# Diffusivity of an interstitial on the tetrahedral sites of a diamond lattice

## The sites and the jump rule

**Student:** The claim is that an interstitial on the tetrahedral sites of a diamond lattice has the diffusion coefficient $D = wa^2/8$. Before I accept the 8, I need to know what $w$ and $a$ are.

**Lecturer:** The length $a$ is the edge of the conventional cubic cell. The rate $w$ is the probability per unit time of a jump to one specified neighbouring site. As a model of lithium in germanium we take an ion in a rigid, unbounded diamond lattice at uniform temperature, with no electric field until we come to drifting. The ion rests on tetrahedral sites and jumps instantaneously to one of four neighbouring sites. The rate $w$ is the same for every site and every neighbour, whatever the ion did before. If there are several ions, they move independently.

**Student:** The host atoms have four neighbours. Why should the holes between them have four?

**Lecturer:** Let $\mathbf L$ run over the face-centred cubic lattice generated by $\tfrac a2(0,1,1)$, $\tfrac a2(1,0,1)$ and $\tfrac a2(1,1,0)$. The host atoms sit at $\mathbf L$ and $\mathbf L+\tfrac a4(1,1,1)$. Shift this whole structure by $\tfrac a2(1,1,1)$. You obtain two sets of empty points, A sites at $\mathbf L+\tfrac a2(1,1,1)$ and B sites at $\mathbf L+\tfrac{3a}{4}(1,1,1)$. Now define

$$
\begin{aligned}
\mathbf d_1&=\tfrac a4(1,1,1), & \mathbf d_2&=\tfrac a4(1,-1,-1),\\
\mathbf d_3&=\tfrac a4(-1,1,-1), & \mathbf d_4&=\tfrac a4(-1,-1,1).
\end{aligned}\tag{1}
$$

Any two of these differ by a lattice vector $\mathbf L$. An A site at $\mathbf r$ therefore has host atoms at $\mathbf r-\mathbf d_j$ and B sites at $\mathbf r+\mathbf d_j$. A B site at $\mathbf r$ has host atoms at $\mathbf r+\mathbf d_j$ and A sites at $\mathbf r-\mathbf d_j$. Each site lies at the centre of a regular tetrahedron of host atoms. Being a shifted copy of the host, the sites form a diamond lattice themselves, with four A sites and four B sites per cubic cell.

**Student:** So the jump vectors are $+\mathbf d_j$ from an A site and $-\mathbf d_j$ from a B site, and each jump changes the sublattice.

**Lecturer:** Yes. From (1), the squared jump length and the scalar product of two different vectors are

$$
d^2=\frac{3a^2}{16},\qquad \mathbf d_j\cdot\mathbf d_l=-\frac{a^2}{16}\quad(j\ne l).\tag{2}
$$

With Greek indices for Cartesian components, we also have

$$
\sum_{j=1}^4\mathbf d_j=0,\qquad \sum_{j=1}^4 d_{j\alpha}d_{j\beta}=\frac{a^2}{4}\,\delta_{\alpha\beta}.\tag{3}
$$

Each component is $+a/4$ twice and $-a/4$ twice, which gives the first sum and the diagonal of the second. The product of two different components is positive twice and negative twice, so the off-diagonal terms cancel.

## First route: the mean square displacement

**Student:** To me $D$ is the coefficient in the diffusion equation, $\partial c/\partial t=D\nabla^2c$, for a concentration $c$. What does that have to do with a single ion?

**Lecturer:** We keep your definition. Suppose the probability density $P(\mathbf R,t)$ of the ion's displacement $\mathbf R$ obeys that equation, starts at $\mathbf R=0$ and falls off fast enough for surface terms to vanish. Multiply the equation by $R_\alpha R_\beta$ and integrate by parts twice:

$$
\frac{d}{dt}\langle R_\alpha R_\beta\rangle=D\int P\,\nabla^2(R_\alpha R_\beta)\,d^3R=2D\,\delta_{\alpha\beta}.
$$

Angle brackets denote the average over all histories of the ion. Integration in time gives

$$
\langle R_\alpha R_\beta\rangle=2Dt\,\delta_{\alpha\beta},\qquad \langle R^2\rangle=6Dt.\tag{4}
$$

We can therefore find $D$ by computing these moments from the jumps.

Start the ion on an A site. Its $m$th jump is $\mathbf s_m=(-1)^{m-1}\mathbf d_{j_m}$, where each label $j_m$ takes the values 1 to 4 with probability 1/4, independently of the other labels. A start on a B site reverses all the signs and leaves the second moments unchanged. After $n$ jumps the displacement is $\mathbf R_n=\mathbf s_1+\dots+\mathbf s_n$, and

$$
\langle R_n^2\rangle=\sum_{m=1}^n\langle s_m^2\rangle+2\sum_{m<m'}\langle\mathbf s_m\cdot\mathbf s_{m'}\rangle.\tag{5}
$$

**Student:** You are about to drop the cross terms, and I object. After the jump $\mathbf d_1$ the ion can go straight back along $-\mathbf d_1$, but it cannot repeat $\mathbf d_1$. Doesn't the lattice itself push it backwards?

**Lecturer:** Count all four continuations. The return jump has the scalar product $-3a^2/16$ with $\mathbf d_1$. The other three are $-\mathbf d_2$, $-\mathbf d_3$ and $-\mathbf d_4$, and by (2) each has the scalar product $+a^2/16$ with $\mathbf d_1$. The average is

$$
\frac14\left(-\frac{3a^2}{16}+3\cdot\frac{a^2}{16}\right)=0.
$$

Three oblique forward jumps balance the one backward jump.

**Student:** That settles consecutive jumps. But the sublattice alternates for the whole walk, so jumps far apart still have something in common.

**Lecturer:** The alternation supplies a known sign, which comes out of the average. For $m\ne m'$ the labels are independent, so the average factorises:

$$
\langle s_{m\alpha}s_{m'\beta}\rangle=(-1)^{m+m'}\Big(\tfrac14\sum_j d_{j\alpha}\Big)\Big(\tfrac14\sum_l d_{l\beta}\Big)=0.
$$

Both brackets vanish by (3). For $m=m'$ the sign is squared, and the second sum in (3) gives $\langle s_{m\alpha}s_{m\beta}\rangle=(a^2/16)\,\delta_{\alpha\beta}$. Adding the $n$ diagonal terms,

$$
\langle R_{n\alpha}R_{n\beta}\rangle=n\,\frac{a^2}{16}\,\delta_{\alpha\beta},\qquad \langle R_n^2\rangle=n\,\frac{3a^2}{16}.\tag{6}
$$

**Student:** That is a result for a given number of jumps. In a given time the number is random.

**Lecturer:** The ion has four exits, so it leaves any site at the total rate $\Gamma=4w$. The probability $Q_n(t)$ of having made $n$ jumps obeys $dQ_n/dt=\Gamma(Q_{n-1}-Q_n)$, with $Q_{-1}=0$ and $Q_0(0)=1$. The solution is the Poisson distribution,

$$
Q_n(t)=\frac{(\Gamma t)^n}{n!}\exp(-\Gamma t),\qquad \langle n\rangle=\Gamma t=4wt.
$$

Since $\Gamma$ is the same on every site, the number of jumps is independent of the labels chosen. We may then average (6) over $n$, and because (6) is linear in $n$, this replaces $n$ by its mean:

$$
\langle R_\alpha R_\beta\rangle=\frac{wa^2t}{4}\,\delta_{\alpha\beta},\qquad \langle R^2\rangle=\frac34\,wa^2t.\tag{7}
$$

Comparison with (4) gives

$$
\boxed{D=\frac{\Gamma d^2}{6}=\frac{wa^2}{8}}\tag{8}
$$

**Student:** So the 8 comes from four exits, a squared jump length of $3a^2/16$ and the 6 of three dimensions. If I quoted the total jump frequency instead, I would write $D=\Gamma a^2/32$.

**Lecturer:** Yes. Equivalently, $D=a^2/(32\tau)$, with $\tau=1/\Gamma$ the mean time of residence on a site.

## Second route: the decay of a concentration wave

**Student:** I still have a complaint. You supposed a diffusion equation and then matched one moment. A distribution can have a variance proportional to time without obeying that equation.

**Lecturer:** Then we derive the equation, using neither the paths nor (4). Let $p_A(\mathbf r,t)$ and $p_B(\mathbf r,t)$ be the mean numbers of ions on an A site and on a B site at $\mathbf r$. Each site gains ions from its four neighbours and loses ions to them:

$$
\begin{aligned}
\frac{dp_A(\mathbf r)}{dt}&=w\sum_j\big[p_B(\mathbf r+\mathbf d_j)-p_A(\mathbf r)\big],\\
\frac{dp_B(\mathbf r)}{dt}&=w\sum_j\big[p_A(\mathbf r-\mathbf d_j)-p_B(\mathbf r)\big].
\end{aligned}\tag{9}
$$

With four sites of each kind per cubic cell, a slowly varying distribution has the concentration $c=4(p_A+p_B)/a^3$.

**Student:** Why two functions? I would set $p_A=p_B$ and expand in a Taylor series.

**Lecturer:** That would assume that the two sublattices stay in step, and we can prove it instead. Equations (9) are linear and unchanged by a lattice translation, so each plane wave evolves separately. Put

$$
p_A=u_A(t)\exp(i\mathbf k\cdot\mathbf r),\qquad p_B=u_B(t)\exp(i\mathbf k\cdot\mathbf r),
$$

where $\mathbf r$ is the actual position of each site. A physical distribution is a real superposition of such waves, including a uniform part. Substitution in (9) gives

$$
\frac{d}{dt}\begin{pmatrix}u_A\\u_B\end{pmatrix}=w\begin{pmatrix}-4&f\\f^*&-4\end{pmatrix}\begin{pmatrix}u_A\\u_B\end{pmatrix},\qquad f=\sum_j\exp(i\mathbf k\cdot\mathbf d_j).\tag{10}
$$

Write $X=k_xa/4$, $Y=k_ya/4$ and $Z=k_za/4$. Pairing $\mathbf d_1$ with $\mathbf d_2$ and $\mathbf d_3$ with $\mathbf d_4$,

$$
\begin{aligned}
f&=2\exp(iX)\cos(Y+Z)+2\exp(-iX)\cos(Y-Z)\\
&=4\,(\cos X\cos Y\cos Z-i\sin X\sin Y\sin Z).
\end{aligned}\tag{11}
$$

A solution proportional to $\exp(-\lambda t)$ requires the determinant $(\lambda-4w)^2-w^2|f|^2$ to vanish. There are two decay rates,

$$
\lambda_\pm=w\,(4\pm|f|).\tag{12}
$$

Neither is negative, because $f$ is a sum of four numbers of modulus one.

**Student:** Two rates, where the diffusion equation has one. Which do I throw away, and by what right?

**Lecturer:** Look at $\mathbf k=0$, where $f=4$. The mode with $u_A=-u_B$ has $\lambda_+=8w$. It is an imbalance between the sublattices, and it dies out in a time $1/(8w)$. The mode with $u_A=u_B$ has $\lambda_-=0$, which expresses conservation of the number of ions. For small $k$ the amplitudes in the slow mode have the ratio $u_A/u_B=f/|f|$, which by (11) differs from 1 at third order in $ka$. For long waves and $t\gg1/(8w)$, then, the slow mode is what remains, and in it the sublattices are in step.

Now expand (11). The product of cosines is

$$
\cos X\cos Y\cos Z=1-\frac{X^2+Y^2+Z^2}{2}+O(k^4a^4)=1-\frac{k^2a^2}{32}+O(k^4a^4).
$$

The product of sines is of third order. It is the imaginary part, so it enters $|f|$ through its square, at sixth order. Hence $|f|=4-k^2a^2/8+O(k^4a^4)$ and

$$
\lambda_-=\frac{wa^2}{8}\,k^2+O(wk^4a^4).\tag{13}
$$

To leading order, each Fourier component of the concentration obeys $dc_{\mathbf k}/dt=-(wa^2/8)\,k^2c_{\mathbf k}$. Multiplication by $-k^2$ is the Fourier transform of $\nabla^2$, so

$$
\boxed{\frac{\partial c}{\partial t}=D\,\nabla^2c,\qquad D=\frac{wa^2}{8}}\tag{14}
$$

**Student:** I distrust the isotropy. Along [100], two jumps go forward and two go back by the same distance. Along [111], one jump from an A site goes forward by $\sqrt3\,a/4$ and three go back by a third of that. Those look like different problems.

**Lecturer:** Evaluate (12) in both directions. Along [100], $Y=Z=0$ and $f=4\cos(ka/4)$. Along [111], $X=Y=Z=ka/(4\sqrt3)$, and $|f|^2=16(\cos^6X+\sin^6X)=10+6\cos4X$. For $ka<2\pi$,

$$
\lambda_-^{[100]}=4w\left[1-\cos\frac{ka}{4}\right],\qquad
\lambda_-^{[111]}=w\left[4-\sqrt{10+6\cos\frac{ka}{\sqrt3}}\,\right].\tag{15}
$$

These are different functions. At small $k$, however, the first is $4w\cdot k^2a^2/32$, and the second is $w\,(4-\sqrt{16-k^2a^2})$. Both reduce to $wa^2k^2/8$, so the dependence on direction belongs to the higher terms of (13). At a wavelength of 10 lattice constants, the ratio $\lambda_-/(Dk^2)$ is 0.9979 along [100] and 0.9952 along [111].

Compare the two exact rates (15) with the parabola $Dk^2$ of the diffusion equation, all plotted in units of $w$ against $ka$. Up to the marked value of $ka$, a wavelength of 10 lattice constants, the three curves practically coincide, so one coefficient $D=wa^2/8$ serves for both directions. Shorter waves decay more slowly than the diffusion equation predicts, and more slowly along [111] than along [100].

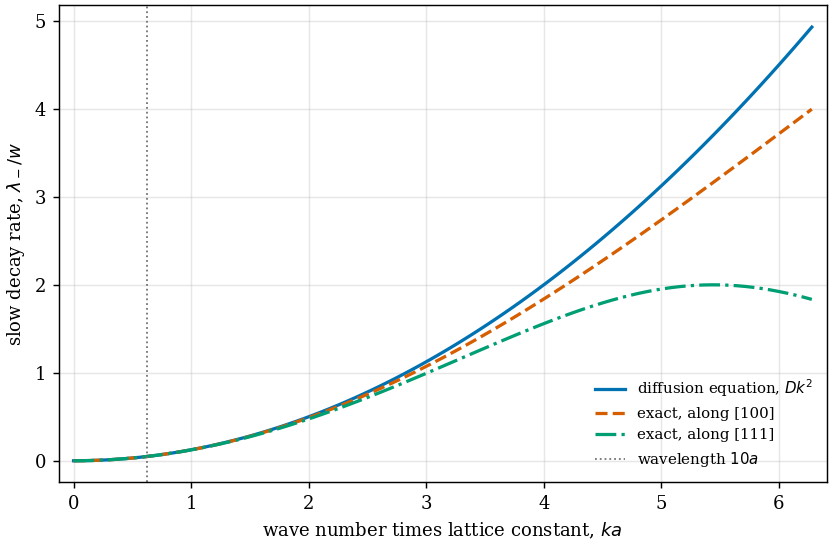

## What each route assumes

**Student:** Both routes started from the same jump rule. Do they really need different things from it?

**Lecturer:** They share the geometry (1), the equivalence of all sites and the absence of fields, traps and boundaries. Beyond that, the first route needs three things:

1. Each jump is equally likely to take any of the four exits, whatever the earlier jumps were. This removes the cross terms in (5).
2. The number of jumps is independent of their directions, and its mean grows as $4wt$.
3. The spreading obeys a diffusion equation, so that (4) identifies the coefficient.

It makes no expansion in wavelength, and under our jump rule (7) holds at every $t$.

**Student:** You left out the Poisson distribution.

**Lecturer:** We used nothing but its mean. If the ion jumped at fixed intervals $1/(4w)$, the number of jumps would differ from $4wt$ by less than one, and $\langle R^2\rangle/(6t)$ would still tend to $wa^2/8$.

**Student:** Then let me attack the first item. Suppose the ion remembers where it came from.

**Lecturer:** Let it return with probability $\rho$, where $0\le\rho<1$, and take each other exit with probability $(1-\rho)/3$. Keep the mean jump frequency at $4w$, and let the memory reach back one jump. After a jump $\mathbf s$, the return vector is $-\mathbf s$, and by (3) the other three exits add up to $+\mathbf s$. The mean of the next jump is therefore $\gamma\,\mathbf s$, with

$$
\gamma=-\rho+\frac{1-\rho}{3}=\frac{1-4\rho}{3}.
$$

Repeating the argument gives $\langle\mathbf s_m\cdot\mathbf s_{m+l}\rangle=\gamma^ld^2$. Since $|\gamma|<1$, the cross terms in (5) form a convergent geometric series. For large $n$, the ratio $\langle R_n^2\rangle/(nd^2)$ tends to $1+2\gamma/(1-\gamma)=(1+\gamma)/(1-\gamma)$, and

$$
D=\frac{wa^2}{8}\cdot\frac{2(1-\rho)}{1+2\rho}.\tag{16}
$$

The uncorrelated walk has $\rho=1/4$ and recovers (8). An ion that returns half the time has half that diffusivity at the same jump frequency.

**Student:** And the list for the second route?

**Lecturer:** It also has three items:

1. The flow between two sites is fixed by their present occupations, with a constant rate $w$. This is the content of (9), and it excludes both the fixed intervals and the memory of direction.
2. The rates have the periodicity of the lattice, so that plane waves separate.
3. The profile varies slowly, $ka\ll1$, and we look at times $t\gg1/(8w)$.

In return it proves the diffusion equation, which the first route supposed, and (12) gives the decay rates at shorter wavelengths as well.

**Student:** It must also need the ions to be dilute. Otherwise they block each other's sites.

**Lecturer:** Test that. Allow at most one ion per site, forbid jumps onto occupied sites, and include no other interaction. Let $\eta$ and $\eta'$, each 0 or 1, be the occupations of two neighbouring sites, with means $p$ and $p'$. The mean net flow from the first to the second is

$$
w\,\langle\eta(1-\eta')-\eta'(1-\eta)\rangle=w\,\langle\eta-\eta'\rangle=w\,(p-p').
$$

The blocking terms cancel and (9) is unchanged. A concentration profile therefore still relaxes with $D=wa^2/8$.

The first route does not carry over in the same way. If a fraction $\theta$ of the sites is occupied at random, a marked ion jumps at the mean frequency $4w(1-\theta)$. Just after a jump, the site it has left is empty while the other three may be occupied, so its exits are no longer equally likely. The first route thus yields the diffusivity of a marked ion, and the second yields the relaxation coefficient of a concentration profile. For independent ions they are the same number.

## The coefficient during drifting

**Student:** Both routes had no field. When lithium is drifted through a germanium detector, the field is what moves it. Why should this $D$ matter there?

**Lecturer:** We need further premises. Give the ion the charge $+e$ and apply a uniform field $\boldsymbol{\mathcal E}$. Let the zero-field rate at temperature $T$ be $w=\nu\exp(-E_m/k_BT)$, with attempt frequency $\nu$ per exit, barrier $E_m$ and Boltzmann constant $k_B$. Place the top of the barrier midway between the sites, and let the field leave $\nu$ unchanged. The field lowers the barrier for a jump $\mathbf s$ by $e\boldsymbol{\mathcal E}\cdot\mathbf s/2$, so the rate becomes $w\exp(\mathbf b\cdot\mathbf s)$, with $\mathbf b=e\boldsymbol{\mathcal E}/(2k_BT)$.

For $bd\ll1$ we expand to first order and use (3). The mean velocity of an ion on an A site is

$$
\mathbf v=w\sum_j\mathbf d_j\,(1+\mathbf b\cdot\mathbf d_j)=\frac{wa^2}{4}\,\mathbf b=\frac{eD}{k_BT}\,\boldsymbol{\mathcal E}.\tag{17}
$$

Reversing all the $\mathbf d_j$ gives the same result on a B site. This is the Einstein relation, with mobility $\mu=eD/(k_BT)$.

**Student:** I would like to see the size of what you dropped, and how much the ions spread while they drift.

**Lecturer:** Put the field along [100] and write $\xi=e\mathcal Ea/(8k_BT)$. From either sublattice, two jumps advance the ion by $a/4$, each at the rate $w\exp\xi$, and two move it back by $a/4$, each at the rate $w\exp(-\xi)$. The forward and backward counts are independent Poisson variables with means $2wt\exp(\pm\xi)$, and their variances equal their means. The velocity and the variance of the position along the field are therefore

$$
v=wa\sinh\xi,\qquad \sigma^2=\frac{a^2}{16}\,4wt\cosh\xi=2Dt\cosh\xi.\tag{18}
$$

For $\xi\ll1$ these reduce to (17) and (4), with relative corrections $\xi^2/6$ and $\xi^2/2$.

For the model crystal, assume a lattice constant of 0.57 nm, an attempt frequency of 5 × 10¹² s⁻¹ and a barrier of 0.5 eV. The following values rest on these assumptions and belong to the model. We drift at 330 K in a field of 1000 V/cm, over a depth $\ell$ of 5 mm.

| Quantity | Model value |
|---|---|
| Rate per exit, $w$ | 1.16 × 10⁵ s⁻¹ |
| Decay time of a sublattice imbalance, $1/(8w)$ | 1.08 × 10⁻⁶ s |
| Diffusivity, $D=wa^2/8$ | 4.69 × 10⁻¹¹ cm²/s |
| Mobility, $\mu$ | 1.65 × 10⁻⁹ cm²/(V s) |
| Field parameter, $\xi$ | 2.51 × 10⁻⁴ |
| Drift time, $t=\ell/v$ | 3.03 × 10⁵ s |
| Spread after that time, $\sigma$ | 0.0533 mm |

**Student:** So $\xi\ll1$ and $t\gg1/(8w)$ both hold here. But if I had assumed a different barrier, wouldn't the spread change along with the drift time?

**Lecturer:** Insert $t=\ell/v$ in (18). For $\xi\ll1$,

$$
t=\frac{8k_BT\,\ell}{e\mathcal E\,wa^2},\qquad \frac{\sigma}{\ell}=\sqrt{\frac{2k_BT}{e\mathcal E\ell}}.
$$

The drift time is inversely proportional to $wa^2$, so it depends exponentially on the barrier. The relative spread, here 1.07 percent, contains neither $w$ nor $a$, because the same coefficient $wa^2/8$ governs both the drift and the spreading.